\section{Mean ligand number from the volatility slope}

A solid S of fixed activity volatilises in the vapour of a ligand L as complexes SL$_j$, each with $j$ added ligand molecules. At constant temperature, the logarithmic slope of the total pressure of these complexes against the pressure of free ligand equals the mean number of ligands per complex, and this slope never decreases as the ligand pressure rises. Both statements are derived below from the equilibrium conditions. Finite pressure steps, the slope against a supplied instead of a free ligand pressure, and a ligand that dissociates are then treated.

\subsection{Premises and conventions}

The derivation rests on four premises.
\begin{enumerate}
\item The temperature $T$ is uniform and constant.
\item The vapour is an ideal gas mixture. With the standard pressure $p^\circ$, the chemical potential of a vapour species $i$ at partial pressure $p_i$ is
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mugas}
\end{equation}
\item The solid has the chemical potential $\mu_{\rm S}=\mu_{\rm S}^\circ(T)+RT\ln a_{\rm S}$, and its activity $a_{\rm S}>0$ stays constant while the ligand pressure is varied.
\item Each complex contains one formula unit of S. The values of $j$ that occur form a finite set $\mathcal J$ of non-negative numbers, and every complex is in equilibrium with the solid and the free ligand.
\end{enumerate}

The symbol $p_{\rm L}>0$ denotes the partial pressure of free ligand at equilibrium. The total volatility is the sum over the vapour species that carry S,
\begin{equation}
p_{\rm tot}=\sum_{j\in\mathcal J}p_j .
\label{eq:ptotdef}
\end{equation}
It includes the bare molecule, $j=0$, if that belongs to $\mathcal J$, and it excludes the free ligand. Two abbreviations are used for the ligand pressure:
\begin{equation}
x=\frac{p_{\rm L}}{p^\circ},\qquad u=\ln x .
\end{equation}
Since $p^\circ$ is constant, $du=d\ln p_{\rm L}$.

\subsection{Partial pressures of the complexes}

The formation reaction of the complex with $j$ ligands is
\begin{equation}
\mathrm{S(s)}+j\,\mathrm{L(g)}\rightleftharpoons \mathrm{SL}_j\mathrm{(g)} .
\label{eq:reaction}
\end{equation}
At equilibrium the chemical potentials on the two sides balance, $\mu_{\rm S}+j\mu_{\rm L}=\mu_j$. Insertion of the expressions from the second and third premises gives
\begin{equation}
\mu_{\rm S}^\circ+RT\ln a_{\rm S}+j\mu_{\rm L}^\circ+jRT\ln x
=\mu_j^\circ+RT\ln\frac{p_j}{p^\circ}.
\label{eq:balance}
\end{equation}
The standard terms are collected in the reaction Gibbs energy and the equilibrium constant,
\begin{equation}
\Delta G_j^\circ=\mu_j^\circ-\mu_{\rm S}^\circ-j\mu_{\rm L}^\circ,
\qquad
K_j=\exp\left(-\frac{\Delta G_j^\circ}{RT}\right).
\label{eq:K}
\end{equation}
Division of Eq.~\eqref{eq:balance} by $RT$ and exponentiation then yield
\begin{equation}
p_j=p^\circ a_{\rm S}K_jx^j .
\label{eq:pj}
\end{equation}
Each $K_j$ is positive and depends on temperature alone, because the standard potentials do. Summation over the complexes gives the total volatility,
\begin{equation}
p_{\rm tot}=p^\circ a_{\rm S}Z(x),\qquad
Z(x)=\sum_{j\in\mathcal J}K_jx^j .
\label{eq:Z}
\end{equation}

\subsection{The slope is the mean ligand number}

All vapour species share the same volume $V$ and temperature. The ideal gas law therefore gives $p_j=N_jRT/V$, where $N_j$ is the amount of complex $j$. The fraction of complexes that carry $j$ ligands is thus a ratio of pressures,
\begin{equation}
w_j=\frac{N_j}{\sum_kN_k}=\frac{p_j}{p_{\rm tot}}=\frac{K_jx^j}{Z(x)},
\qquad \sum_jw_j=1,
\label{eq:w}
\end{equation}
and the mean number of ligands per complex is
\begin{equation}
\bar n=\sum_jj\,w_j .
\label{eq:nbar}
\end{equation}

With $x=e^u$, Eq.~\eqref{eq:pj} reads $p_j=p^\circ a_{\rm S}K_je^{ju}$. At constant $T$ and $a_{\rm S}$ the sole variable factor is $e^{ju}$, so that
\begin{equation}
\frac{dp_j}{du}=j\,p_j .
\label{eq:dpj}
\end{equation}
The sum in Eq.~\eqref{eq:ptotdef} is finite and may be differentiated term by term. Hence
\begin{equation}
\frac{d\ln p_{\rm tot}}{d\ln p_{\rm L}}
=\frac{1}{p_{\rm tot}}\sum_j\frac{dp_j}{du}
=\frac{\sum_jj\,p_j}{\sum_jp_j}
=\bar n .
\label{eq:slope}
\end{equation}
This is the first statement. The constant factor $p^\circ a_{\rm S}$ cancels, so the slope does not depend on the value of the activity. The constancy of the activity does matter: if $a_{\rm S}$ varied with $p_{\rm L}$, the logarithm of Eq.~\eqref{eq:Z} would add the term $d\ln a_{\rm S}/d\ln p_{\rm L}$ to the slope.

\subsection{The slope never decreases}

The change of the slope follows from the change of the fractions. From Eq.~\eqref{eq:w}, $\ln w_j=\ln p_j-\ln p_{\rm tot}$. The derivative of the first term is $j$ by Eq.~\eqref{eq:dpj}, and that of the second is $\bar n$ by Eq.~\eqref{eq:slope}. Therefore
\begin{equation}
\frac{dw_j}{du}=w_j\,(j-\bar n).
\label{eq:dw}
\end{equation}
A rise in ligand pressure increases the fractions of complexes with more ligands than the mean and reduces those with fewer. Differentiation of Eq.~\eqref{eq:nbar} gives
\begin{equation}
\frac{d\bar n}{du}=\sum_jj\,w_j(j-\bar n).
\end{equation}
The definition of the mean implies $\sum_jw_j(j-\bar n)=0$. Subtraction of $\bar n$ times this zero leaves
\begin{equation}
\frac{d^2\ln p_{\rm tot}}{(d\ln p_{\rm L})^2}
=\frac{d\bar n}{d\ln p_{\rm L}}
=\sum_jw_j(j-\bar n)^2=\sigma^2\ge0 .
\label{eq:var}
\end{equation}
This is the second statement. The curvature of the double logarithmic plot is the variance $\sigma^2$ of the ligand number.

Every $w_j$ is positive, so the sum in Eq.~\eqref{eq:var} vanishes if and only if all members of $\mathcal J$ equal $\bar n$, which means that $\mathcal J$ has a single member. With one complex the plot is a straight line; with two or more the slope rises strictly at every ligand pressure.

The ends of this rise follow from Eq.~\eqref{eq:w}. Let $j_{\min}$ and $j_{\max}$ be the smallest and largest members of $\mathcal J$. For $x\to0$ the ratio $K_jx^j/(K_{j_{\min}}x^{j_{\min}})$ tends to zero for every $j>j_{\min}$, and for $x\to\infty$ the ratio $K_jx^j/(K_{j_{\max}}x^{j_{\max}})$ tends to zero for every $j<j_{\max}$. Consequently
\begin{equation}
\lim_{x\to0}\bar n=j_{\min},\qquad \lim_{x\to\infty}\bar n=j_{\max}.
\label{eq:limits}
\end{equation}

\subsection{Finite pressure steps}

Two volatilities at reduced ligand pressures $x_a<x_b$ define a two-point slope. Integration of Eq.~\eqref{eq:slope} from $u_a=\ln x_a$ to $u_b=\ln x_b$ gives
\begin{equation}
s_{ab}=\frac{\ln[p_{\rm tot}(x_b)/p_{\rm tot}(x_a)]}{\ln(x_b/x_a)}
=\frac{1}{u_b-u_a}\int_{u_a}^{u_b}\bar n\,du .
\label{eq:chord}
\end{equation}
The two-point slope is the average of $\bar n$ over the logarithmic interval. Since $\bar n$ does not decrease, its average lies between its end values,
\begin{equation}
\bar n(x_a)\le s_{ab}\le\bar n(x_b).
\label{eq:bounds}
\end{equation}
For a third pressure $x_c>x_b$ the same argument gives $\bar n(x_b)\le s_{bc}$, and therefore $s_{ab}\le s_{bc}$. Successive two-point slopes that decrease with ligand pressure contradict at least one of the four premises.

A bound on extrapolation follows as well. Let $\bar n_0$ be the slope at $x_0$, with $u_0=\ln x_0$. For $u>u_0$ the integrand $\bar n$ is at least $\bar n_0$, so $\ln p_{\rm tot}$ grows by at least $\bar n_0(u-u_0)$. For $u<u_0$ the integrand is at most $\bar n_0$, so $\ln p_{\rm tot}$ falls by at most $\bar n_0(u_0-u)$. Both cases are contained in
\begin{equation}
p_{\rm tot}(x)\ge p_{\rm tot}(x_0)\left(\frac{x}{x_0}\right)^{\bar n_0}.
\label{eq:tangent}
\end{equation}
A power law fitted to the value and slope at one pressure is a lower bound to the volatility at every other pressure.

\subsection{Slopes of other pressures}

The result refers to the pressure of the complexes and to the free ligand. Two exchanges of these quantities change the slope.

First, let the pressure of the complexes be replaced by the sum $p_{\rm tot}+p_{\rm L}$. Its derivative with respect to $u$ is $\bar n\,p_{\rm tot}+p_{\rm L}$, and so
\begin{equation}
\frac{d\ln(p_{\rm tot}+p_{\rm L})}{d\ln p_{\rm L}}
=\frac{\bar n\,p_{\rm tot}+p_{\rm L}}{p_{\rm tot}+p_{\rm L}} .
\label{eq:gauge}
\end{equation}
This is a weighted mean of $\bar n$ and 1. It differs from $\bar n$ by $(1-\bar n)p_{\rm L}/(p_{\rm tot}+p_{\rm L})$, which vanishes if and only if $\bar n=1$.

Second, let a fixed vapour volume at temperature $T$ be charged with a known amount of ligand, and let the ligand be present as free L or within the complexes, with integer $j$. The supplied pressure $p_{\rm s}$ is the pressure that this amount would exert if all of it were free. Conservation of ligand gives
\begin{equation}
p_{\rm s}=p_{\rm L}+\sum_jj\,p_j=p_{\rm L}+\bar n\,p_{\rm tot}.
\label{eq:supply}
\end{equation}
By Eq.~\eqref{eq:dpj}, $dp_{\rm s}/du=p_{\rm L}+\sum_jj^2p_j=p_{\rm L}+\overline{n^2}\,p_{\rm tot}$, where $\overline{n^2}=\sum_jj^2w_j$. The chain rule then yields
\begin{equation}
\frac{d\ln p_{\rm tot}}{d\ln p_{\rm s}}
=\bar n\,\frac{p_{\rm L}+\bar n\,p_{\rm tot}}{p_{\rm L}+\overline{n^2}\,p_{\rm tot}}
\le\bar n .
\label{eq:supplyslope}
\end{equation}
The inequality holds because $j^2\ge j$ for every non-negative integer, which implies $\overline{n^2}\ge\bar n$. Equality holds if no complex has more than one ligand. Otherwise the slope against the supplied pressure underestimates the mean ligand number.

\subsection{A ligand that dissociates}

Let the ligand be a dimer, $\mathrm{L}=\mathrm{A_2}$, in equilibrium with its monomer A. A complex with $m$ units of A then forms by reaction~\eqref{eq:reaction} with $j=m/2$. The steps from Eq.~\eqref{eq:balance} to Eq.~\eqref{eq:tangent} do not require integer $j$, so they hold unchanged, with $\bar n$ counted in dimers and $p_{\rm L}$ equal to the partial pressure of the dimer.

The dissociation equilibrium $\mu_{\rm L}=2\mu_{\rm A}$ and Eq.~\eqref{eq:mugas} give
\begin{equation}
\frac{p_{\rm A}}{p^\circ}=\sqrt{K_{\rm d}\,x},\qquad
K_{\rm d}=\exp\left(-\frac{2\mu_{\rm A}^\circ-\mu_{\rm L}^\circ}{RT}\right).
\end{equation}
At constant temperature $d\ln p_{\rm A}=\tfrac12\,d\ln p_{\rm L}$, and therefore
\begin{equation}
\frac{d\ln p_{\rm tot}}{d\ln p_{\rm A}}=2\bar n=\bar m .
\label{eq:monomer}
\end{equation}
The slope against the monomer pressure is the mean number $\bar m$ of monomer units per complex. For $\mathrm{Al_2Cl_6}$ and $\mathrm{AlCl_3}$ the two slopes differ by this factor of 2 and describe the same vapour.

\subsection{Illustration: a model of nickel dichloride in aluminium chloride vapour}

Pure solid $\mathrm{NiCl_2}$, $a_{\rm S}=1$, is placed in $\mathrm{Al_2Cl_6}$ vapour at 750 K. The model assumes three vapour species, $\mathrm{NiCl_2}$, $\mathrm{NiAl_2Cl_8}$ and $\mathrm{NiAl_4Cl_{14}}$, which carry $j=0$, 1 and 2 molecules of $\mathrm{Al_2Cl_6}$. Their reaction Gibbs energies at this temperature are assumed to be $\Delta G_0^\circ=$ 90 kJ/mol, $\Delta G_1^\circ=$ 30 kJ/mol and $\Delta G_2^\circ=$ 36 kJ/mol, for a standard pressure of 100000 Pa. All results below are those of the model.

Equation~\eqref{eq:K} gives $K_0=$ 5.39 × 10⁻⁷, $K_1=$ 0.00814 and $K_2=$ 0.00311. For the three species, Eqs.~\eqref{eq:Z}, \eqref{eq:nbar} and \eqref{eq:var} become
\begin{equation}
p_{\rm tot}=p^\circ(K_0+K_1x+K_2x^2),\quad
\bar n=\frac{K_1x+2K_2x^2}{K_0+K_1x+K_2x^2},\quad
\sigma^2=\frac{K_1x+4K_2x^2}{K_0+K_1x+K_2x^2}-\bar n^2 .
\label{eq:model}
\end{equation}
Their values at four partial pressures of free $\mathrm{Al_2Cl_6}$ are as follows.

\begin{center}
\begin{tabular}{llll}
\hline
$p_{\rm L}$ (Pa) & $p_{\rm tot}$ (Pa) & $\bar n$ & $\sigma^2$\\
\hline
1 & 0.0621 & 0.1311 & 0.114\\
10 & 0.135 & 0.6015 & 0.240\\
1000 & 8.23 & 0.9972 & 0.0103\\
100000 & 1130 & 1.2764 & 0.200\\
\hline
\end{tabular}
\end{center}

The two-point slopes between successive rows, from Eq.~\eqref{eq:chord}, are 0.3385, 0.8918 and 1.0680. They increase, and each lies between the values of $\bar n$ in its two rows, as Eq.~\eqref{eq:bounds} requires. The power law through the third row with that row's slope predicts 812 Pa at the highest ligand pressure. This is below the model's 1130 Pa, in agreement with Eq.~\eqref{eq:tangent}.

The mean passes through one ligand at a pressure that follows in closed form. Since $\bar n=w_1+2w_2$ and $w_0+w_1+w_2=1$, the difference $\bar n-1$ equals $w_2-w_0$. It vanishes when $K_2x^2=K_0$, that is, at
\begin{equation}
p_{\rm L}^{*}=p^\circ\sqrt{\frac{K_0}{K_2}} ,
\end{equation}
which is 1320 Pa. The variance there is $w_0+w_2=2w_0$, or
\begin{equation}
\sigma^2(p_{\rm L}^{*})=\frac{2}{2+K_1/\sqrt{K_0K_2}} ,
\end{equation}
which is 0.00996. At this pressure the slope is 1 although three complexes are present; the positive curvature distinguishes the mixture from a vapour of $\mathrm{NiAl_2Cl_8}$ alone, for which Eq.~\eqref{eq:var} gives zero.

How does the mean ligand number rise between the tabulated pressures and beyond them? The plot shows $\bar n$ and $\sigma^2$ of the model against the partial pressure of free $\mathrm{Al_2Cl_6}$, with the temperature fixed at 750 K and the reaction Gibbs energies as assumed above. The mean climbs from near 0 to a plateau at 1 around $p_{\rm L}^{*}$ and then on towards 2, while the variance is small on the plateau and has a maximum on each side of it, where the mean rises most steeply.

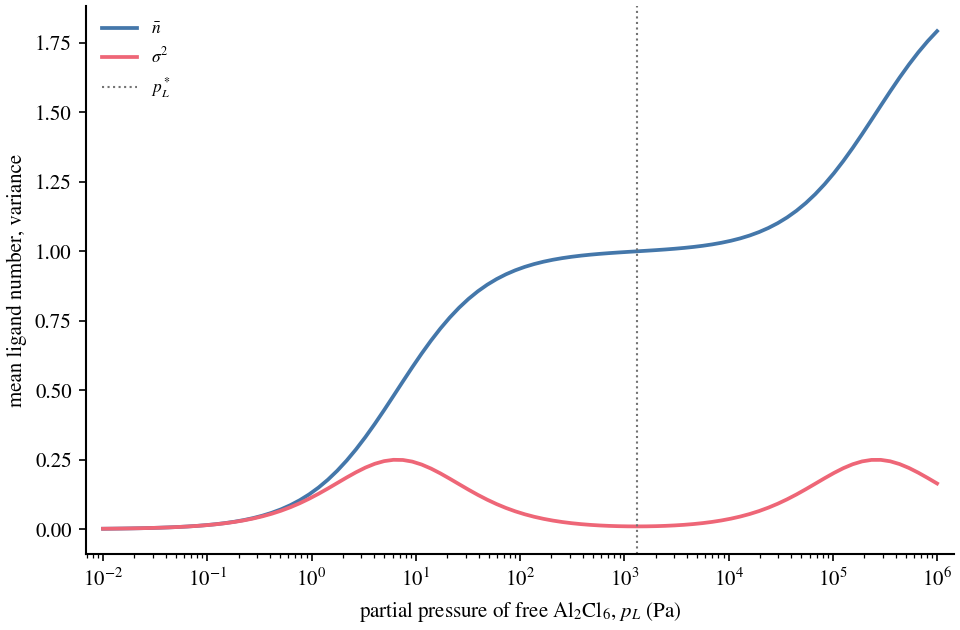

